Dear colleague,

Consider a model of monolayer WS₂ in which electrons are assumed to scatter solely from longitudinal acoustic phonons, through an intravalley deformation potential D, and from defects at a temperature-independent rate. Mobilities around 150 K yield the model's |D|, once phonons are separated from defects. Take these data, made up for the exercise:

T₁ = 120 K: μ₁ = 1190 cm²/(V s)
T₂ = 150 K: μ₂ = 1060 cm²/(V s)
T₃ = 180 K: μ₃ = 940 cm²/(V s)

Each mobility has its own relative error ε = 1 %, and all share a calibration error η = 3 %. Also made up are the band mass m = 0.32 mₑ ± 3 % and the longitudinal sound speed v = 4.3 km/s ± 2 %. These errors are independent standard deviations. We seek D and the defect-limited mobility μ₀.

Assume an isotropic parabolic band whose edge shifts by D times the dilation. Longitudinal phonons of frequency vq scatter within a valley, unscreened, elastically and in equipartition (ħvq ≪ k_BT). The remaining scatterers are short-range defects with an energy-independent rate. That rate, m, v and D are independent of temperature.

For the monolayer I assume the compiled bulk lattice constant a = 3.153 Å (300 K; arXiv:1605.07067). With atomic masses M_W = 183.84 amu and M_S = 32.06 amu, the mass per area, treated as error-free, is

ρ = 2(M_W + 2M_S)/(√3 a²) = 4.78 × 10⁻⁶ kg/m²,

and the elastic modulus is C = ρv² = 88.4 N/m.

In a sheet of area A, absorption and emission together give the squared matrix element

D²ħq(2N + 1)/(2Aρv) → D²k_BT/(AC),

since the phonon occupation N tends to k_BT/(ħvq). This is isotropic, so the transport weight 1 − cos θ of the scattering angle averages to 1. With Am/(2πħ²) final states per unit energy (one spin, one valley), the golden rule gives

1/τ = mD²k_BT/(ħ³C).

For constant τ, density of states g and Fermi function f, integration by parts turns the Boltzmann conductivity (e²τ/m)∫gE(−∂f/∂E)dE into ne²τ/m, with n the electron density. Hence

μ_ph = eħ³C/(m²D²k_BT),

independent of carrier energy and density under these premises. Backscattering an electron of energy k_BT involves a phonon energy 2v√(2mk_BT), which is 0.16 k_BT at T₁.

The two rates add, so r = 1/μ obeys r = r₀ + sT, with r₀ = 1/μ₀ and sT = 1/μ_ph. The outer points give

s = (r₃ − r₁)/(T₃ − T₁),
r₀ = (T₃r₁ − T₁r₃)/(T₃ − T₁),
|D| = (v/m)√(eħ³ρs/k_B).

The sign of D stays undetermined.

To first order, δrᵢ/rᵢ = −δμᵢ/μᵢ and δD/D = δv/v − δm/m + δs/(2s). The calibration rescales s and r₀ alike. Adding independent contributions in quadrature, with u denoting a relative standard deviation,

u(s)² = ε²(r₁² + r₃²)/(r₃ − r₁)² + η²,
u(μ₀)² = ε²(T₃²r₁² + T₁²r₃²)/(T₃r₁ − T₁r₃)² + η²,
u(D)² = u(v)² + u(m)² + u(s)²/4.

Taking the difference r₃ − r₁ thus amplifies ε by a factor of 6.1. Since u(μ_ph) = u(s), the model's parameters and phonon limit are

|D| = 4.53 ± 0.22 eV,
μ₀ = 2540 cm²/(V s) ± 8.9 %,
μ_ph(150 K) = 1790 cm²/(V s) ± 6.8 %.

The middle point tests linearity. For equally spaced temperatures the model requires r₂ − (r₁ + r₃)/2 = 0, with standard deviation ε√(r₂² + (r₁² + r₃²)/4). The data miss zero by 0.75 standard deviations, consistent with the model.

Attributing all of r₂ to phonons would replace s by r₂/T₂ and give |D| = 5.89 eV, which is 30 % too high and more than three standard deviations away. Please therefore measure the temperature slope along with the mobility at 150 K.

Separating phonons from defects amounts to reading a slope and an intercept from the plot of r = 1/μ against T: the line r₀ + sT through the outer points passes close to the middle one and extrapolates to the defect part r₀ = 3.93 V s/m² at T = 0. Attributing all of r₂ to phonons instead forces the line through the origin, and it misses both outer points. Its slope is 1.7 times s, and since |D| grows as the square root of the slope, this gives the overestimate of 30 %.

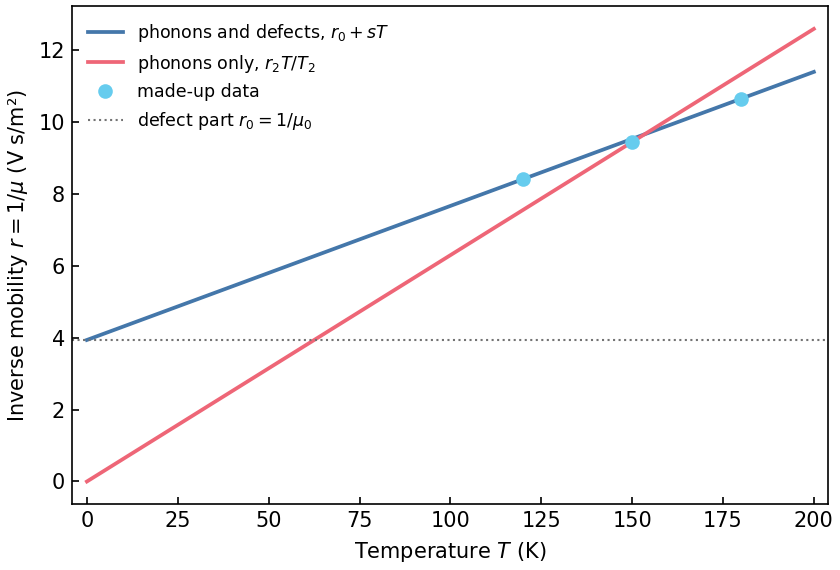

Best regards